# The steady front of a slit milled by a moving ion line

## Premises and conventions

**Lecturer:** The setting is a gallium beam that mills a plasmonic slit into a gold film. The beam is a line along $y$, uniform in $y$, and it moves along $+x$ at constant speed $v$. The ions travel straight down. Let $J$ be their flux through a horizontal plane, in ions per area and time. It depends on the distance from the beam centre, $\xi = x - vt$, and its largest value is $J_{\max}$.

**Student:** And the surface?

**Lecturer:** It is a height $h(x,t)$ with finite slope. The angle $\theta$ between the surface and the horizontal obeys $\tan\theta = \partial h/\partial x$, so the angle of incidence, measured from the surface normal, has the same size. The solid has atomic density $n$. Each ion removes
$$Y(\theta) = \frac{Y_0}{\cos\theta}$$
atoms, and no removed atom lands on the surface again.

**Student:** What does "steady" mean here?

**Lecturer:** The shape travels with the beam: $h(x,t) = H(\xi)$. Far ahead the surface is untouched, $H \to 0$. Far behind lies the trench floor, $H \to -D$. At fixed $x$ the chain rule gives
$$\frac{\partial h}{\partial t} = -v\,H'(\xi) = -v\tan\theta .$$
So the surface sinks vertically at the rate $v\tan\theta$. A small vertical shift of a tilted surface moves it along its normal by that shift times $\cos\theta$. The normal speed of a steady front is therefore
$$V_n = v\tan\theta\,\cos\theta = v\sin\theta .$$

**Student:** Sputtering lowers the surface and never raises it, so $v\tan\theta$ cannot be negative. Then $0 \le \theta < \pi/2$.

**Lecturer:** Yes. The front rises from the trench floor to the untouched surface, in the direction of travel.

## Wrong attempt: the cosine enters twice

**Lecturer:** The four steps that follow contain an error and end in a wrong answer. Read them out as you wrote them.

**Student:** *Wrong attempt, step 1.* A tilted surface spreads the beam over a larger area, so the flux is reduced to $J\cos\theta$.

*Wrong attempt, step 2.* Of this flux, the part along the surface normal is what strikes the surface. That brings a factor $\cos\theta$, and the flux on the surface is
$$J_{\text{surf}} = J\cos^2\theta .$$

*Wrong attempt, step 3.* Multiply by the yield and divide by the atomic density:
$$V_n = \frac{1}{n}\,\frac{Y_0}{\cos\theta}\,J\cos^2\theta = \frac{Y_0 J\cos\theta}{n} .$$

*Wrong attempt, step 4.* Set this equal to $v\sin\theta$:
$$\tan\theta = \frac{Y_0 J(\xi)}{n v} \qquad\text{(wrong)} .$$
A tangent can take any positive value, so a steady front exists at every speed $v > 0$.

**Lecturer:** Both the slope and the claim about the speed are wrong. Before we look for the line at fault, let us see how the answer gives itself away.

## The symptom: an atom count that does not close

**Student:** The slope grows with the flux and falls with the speed. What could give it away?

**Lecturer:** Count atoms. In a time $dt$ the steady front advances by $v\,dt$ and leaves that much more trench of full depth $D$. Per unit length of the line, the number of atoms removed per time is $nvD$. What depth does your slope give?

**Student:** I integrate $H' = \tan\theta$ over the front. With $\Phi = \int J\,d\xi$, the number of ions per time and per length of line,
$$D_{\text{wrong}} = \int_{-\infty}^{\infty}\frac{Y_0 J}{nv}\,d\xi = \frac{Y_0\Phi}{nv} .$$

**Lecturer:** Now divide the atoms removed by the ions supplied.

**Student:** $nvD_{\text{wrong}}/\Phi = Y_0$. Each ion removes $Y_0$ atoms on average. Why is that a problem? $Y_0$ is the yield we put in.

**Lecturer:** It is the yield on a horizontal surface. On a tilted one we put in $Y_0/\cos\theta$, which is larger. Every ion that lands where $J>0$ meets a tilted surface on your front, so the average has to exceed $Y_0$. Your answer contradicts the yield from which it was derived.

**Student:** Could the excess be too small to matter?

**Lecturer:** A contradiction in the count remains one at any size, but we can calculate it. A strip $d\xi$ of the beam supplies $J\,d\xi$ ions, so on your own front the mean yield should be
$$\bar Y = \frac{1}{\Phi}\int_{-\infty}^{\infty} J\,\frac{Y_0}{\cos\theta}\,d\xi
= \frac{Y_0}{\Phi}\int_{-\infty}^{\infty} J\sqrt{1+\left(\frac{Y_0J}{nv}\right)^2}\,d\xi .$$
We need a beam and a film to put a number on it.

**Student:** A Gaussian beam, then: $J = J_{\max}\,e^{-\xi^2/2\sigma^2}$.

**Lecturer:** With $\sigma =$ 20 nm, $J_{\max} =$ 3 × 10¹⁷ cm$^{-2}$ s$^{-1}$ and $v =$ 625 nm/s as given conditions. For the film I take a model metal with an assumed atomic density $n =$ 6 × 10²² cm$^{-3}$ and an assumed yield $Y_0 =$ 10 atoms per ion. All results that follow from these two parameters belong to the model film, and they are not measured properties of gold.

**Student:** Then your integral gives $\bar Y =$ 11.7 atoms per ion, while my trench accounts for 10.

**Lecturer:** That gap is the symptom.

## The faulty line

**Student:** The kinematics gave $v\sin\theta$, and the yield was a premise. That leaves the flux. But I have two separate reasons for the two cosines: the beam spreads over a larger area, and the ions arrive at an angle to the normal.

**Lecturer:** Work out each reason by itself, to the end. Start with the area.

**Student:** A strip of horizontal width $d\xi$ receives $J\,d\xi$ ions per time and per length of line. The surface below it has the length $ds = d\xi/\cos\theta$. The flux on the surface is
$$\frac{J\,d\xi}{ds} = J\cos\theta .$$

**Lecturer:** Now forget the area and use the direction of flight. The flux is a vector of size $J$ that points down. The number of ions that cross a surface, per area and time, is the component of this vector along the inward normal.

**Student:** The angle between them is $\theta$, so the component is $J\cos\theta$. It is the same quantity.

**Lecturer:** So you have two derivations of one cosine. Step 2 took the result of the first and applied the second to it. The faulty line is
$$J_{\text{surf}} = J\cos^2\theta \qquad\text{(wrong)},$$
and it has to read $J_{\text{surf}} = J\cos\theta$.

**Student:** Can I show that the squared cosine is wrong without appealing to either argument?

**Lecturer:** Count ions. Multiply your flux by the surface length under the strip:
$$J\cos^2\theta\;\frac{d\xi}{\cos\theta} = J\cos\theta\,d\xi .$$
The beam sent $J\,d\xi$ ions into that strip. A fraction $1-\cos\theta$ of them has disappeared between beam and surface. At the beam centre of your front this is 21.9 % of the ions.

**Student:** And with one cosine the product is $J\,d\xi$, so every ion lands.

## The mended derivation

**Lecturer:** Start again from the flux on the surface.

**Student:** The flux is $J\cos\theta$ and the yield is $Y_0/\cos\theta$. The atoms removed per surface area and time are $Y_0J$, and
$$V_n = \frac{1}{n}\,\frac{Y_0}{\cos\theta}\,J\cos\theta = \frac{Y_0J}{n} .$$
The angle has dropped out. Should a steep wall, which catches few ions per area, really recede along its normal as fast as a flat floor under the same $J$?

**Lecturer:** Under this yield law, yes. The flux per surface area falls as $\cos\theta$, and the atoms per ion rise as $1/\cos\theta$. The product is constant for every $\theta<\pi/2$. Now use the steady condition.

**Student:** $v\sin\theta = Y_0J/n$, hence
$$\boxed{\;\sin\theta(\xi) = \frac{Y_0\,J(\xi)}{n\,v}\;}$$
So the tangent becomes a sine. For small angles the two agree. Does the change matter beyond a correction to the slope?

**Lecturer:** A sine is bounded. For a surface of finite slope it is less than 1. Apply this where the flux is largest.

**Student:** Then $Y_0J_{\max}/(nv) < 1$, which means
$$v > v_c, \qquad v_c = \frac{Y_0J_{\max}}{n} .$$
But why should a slower beam not just make a steeper front?

**Lecturer:** Because steepness cannot supply the missing speed. A shape carried sideways at $v$ has the normal speed $v\sin\theta$, which stays below $v$ at any slope. Under the beam centre the ions demand the normal speed $v_c$. If $v \le v_c$, no slope satisfies both, and there is no steady front.

**Student:** And above $v_c$, does one exist for certain?

**Lecturer:** Write $r = v_c/v$. For $r<1$ the boxed equation fixes an angle at every $\xi$, and
$$H'(\xi) = \tan\theta = \frac{Y_0J/(nv)}{\sqrt{1-\left(Y_0J/(nv)\right)^2}} .$$
The root is at least $\sqrt{1-r^2}$, so the total depth obeys
$$D \le \frac{D_{\text{wrong}}}{\sqrt{1-r^2}} ,$$
which is finite when $\Phi$ is finite. The condition $H\to0$ far ahead fixes the height, and the front is complete.

**Student:** Let me repeat the atom count. From the boxed equation, $nv\tan\theta = Y_0J/\cos\theta$. Integrated over $\xi$,
$$nvD = \int_{-\infty}^{\infty} J\,\frac{Y_0}{\cos\theta}\,d\xi .$$
The left side is the atoms removed, and the right side is the ions times their yields. The count closes.

## The size of the error

**Lecturer:** Put in the Gaussian beam. With $u = \xi/\sigma$,
$$D = \sigma\int_{-\infty}^{\infty}\frac{r\,e^{-u^2/2}}{\sqrt{1-r^2e^{-u^2}}}\,du .$$

**Student:** I can expand the root with the binomial series
$$\frac{1}{\sqrt{1-z}} = \sum_{k=0}^{\infty}\binom{2k}{k}\frac{z^k}{4^k}, \qquad 0\le z<1 .$$
All terms are positive, so I may integrate term by term. Each integral is Gaussian:
$$\int_{-\infty}^{\infty} e^{-(2k+1)u^2/2}\,du = \sqrt{\frac{2\pi}{2k+1}} .$$
This gives
$$D = \sqrt{2\pi}\,\sigma\,r\left[1+\frac{r^2}{2\sqrt3}+\frac{3r^4}{8\sqrt5}+\dots\right],$$
with the general term $\binom{2k}{k}\,r^{2k}/(4^k\sqrt{2k+1})$ in the bracket.

**Lecturer:** Where is your first answer in this series?

**Student:** $\Phi = \sqrt{2\pi}\,\sigma J_{\max}$, so $D_{\text{wrong}} = \sqrt{2\pi}\,\sigma r$. It is the leading term. Every term I lost is positive, so the wrong depth is too small at every speed above $v_c$.

**Lecturer:** For the model film $v_c =$ 500 nm/s. The given speed lies above it, with $r =$ 0.800. Compare the two answers.

| Quantity | Cosine twice (wrong) | Cosine once |
|---|---|---|
| Slope angle at the beam centre, degrees | 38.7 | 53.1 |
| Slope $\tan\theta$ at the beam centre | 0.800 | 1.33 |
| Trench depth, nm | 40.1 | 52.8 |
| Mean atoms removed per ion | 10 | 13.2 |

**Student:** So my depth falls short by 12.7 nm, which is 24.1 % of the correct depth. Could I not absorb that by adjusting $Y_0$ until the depth fits?

**Lecturer:** At one speed you could. But the ratio $D/D_{\text{wrong}}$ is the bracket in your series, and it changes with $r$. A factor fitted at one speed is wrong at another. Try to design a slit: choose the speed at which one pass makes a trench as deep as the film is thick, for a given thickness of 100 nm.

**Student:** With the wrong formula I solve $\sqrt{2\pi}\,\sigma v_c/v = D$ for $v$ and get 251 nm/s.

**Lecturer:** Compare that with $v_c$.

**Student:** It is below $v_c$. At the speed I would have chosen, there is no steady front at all.

**Lecturer:** That is the graver part of the error. The wrong formula assigns a depth and a slope to a front that does not exist.

**Student:** Then is this thickness out of reach for a steady front in one pass?

**Lecturer:** Look at the depth integral as $r$ rises to 1. The integrand grows with $r$ at every $u$. At $r=1$ the inequality $1-e^{-u^2}\le u^2$ shows that the integrand is at least $e^{-u^2/2}/|u|$. The integral of that diverges at $u=0$.

**Student:** So $D$ rises continuously from zero, at $r\to0$, without bound as $r\to1$. Every depth belongs to one speed above $v_c$.

**Lecturer:** Solve the integral for the given thickness and you find $r =$ 0.976, or $v =$ 512 nm/s. This is 2.04 times the speed from the wrong formula.

Solving the depth integral for the speed can be repeated for other trench depths, and the plot shows the result beside the speed from the wrong formula, for the same model film and beam, with $\sigma =$ 20 nm and $J_{\max} =$ 3 × 10¹⁷ cm$^{-2}$ s$^{-1}$ held fixed. The correct speed approaches $v_c$ from above as the trench gets deeper, while the wrong one drops below $v_c$ at a depth of 50.1 nm and from there on belongs to no steady front.

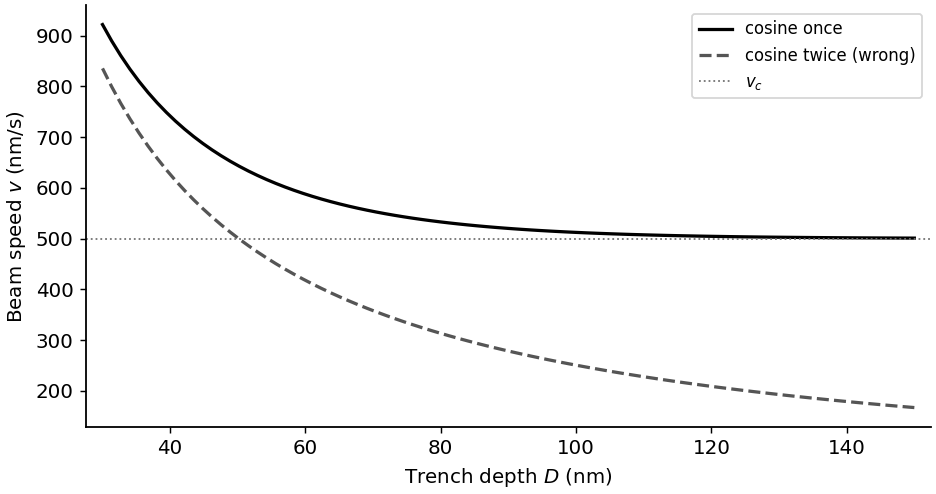

**Student:** And at this correct speed, what would my old formula have predicted?

**Lecturer:** A depth of 48.9 nm, in place of 100 nm. The second cosine discards ions on the steep part of the front, and close to $v_c$ the front is steepest.

**Student:** So the repaired statement is this. For a vertical ion line with yield $Y_0/\cos\theta$ and no redeposition, a steady front has $\sin\theta = Y_0J/(nv)$, and it requires $v > Y_0J_{\max}/n$.

**Lecturer:** Yes, and the ion count checks the flux behind it: the flux on the surface, times the surface length under a strip, must return the ions that the beam sent into that strip.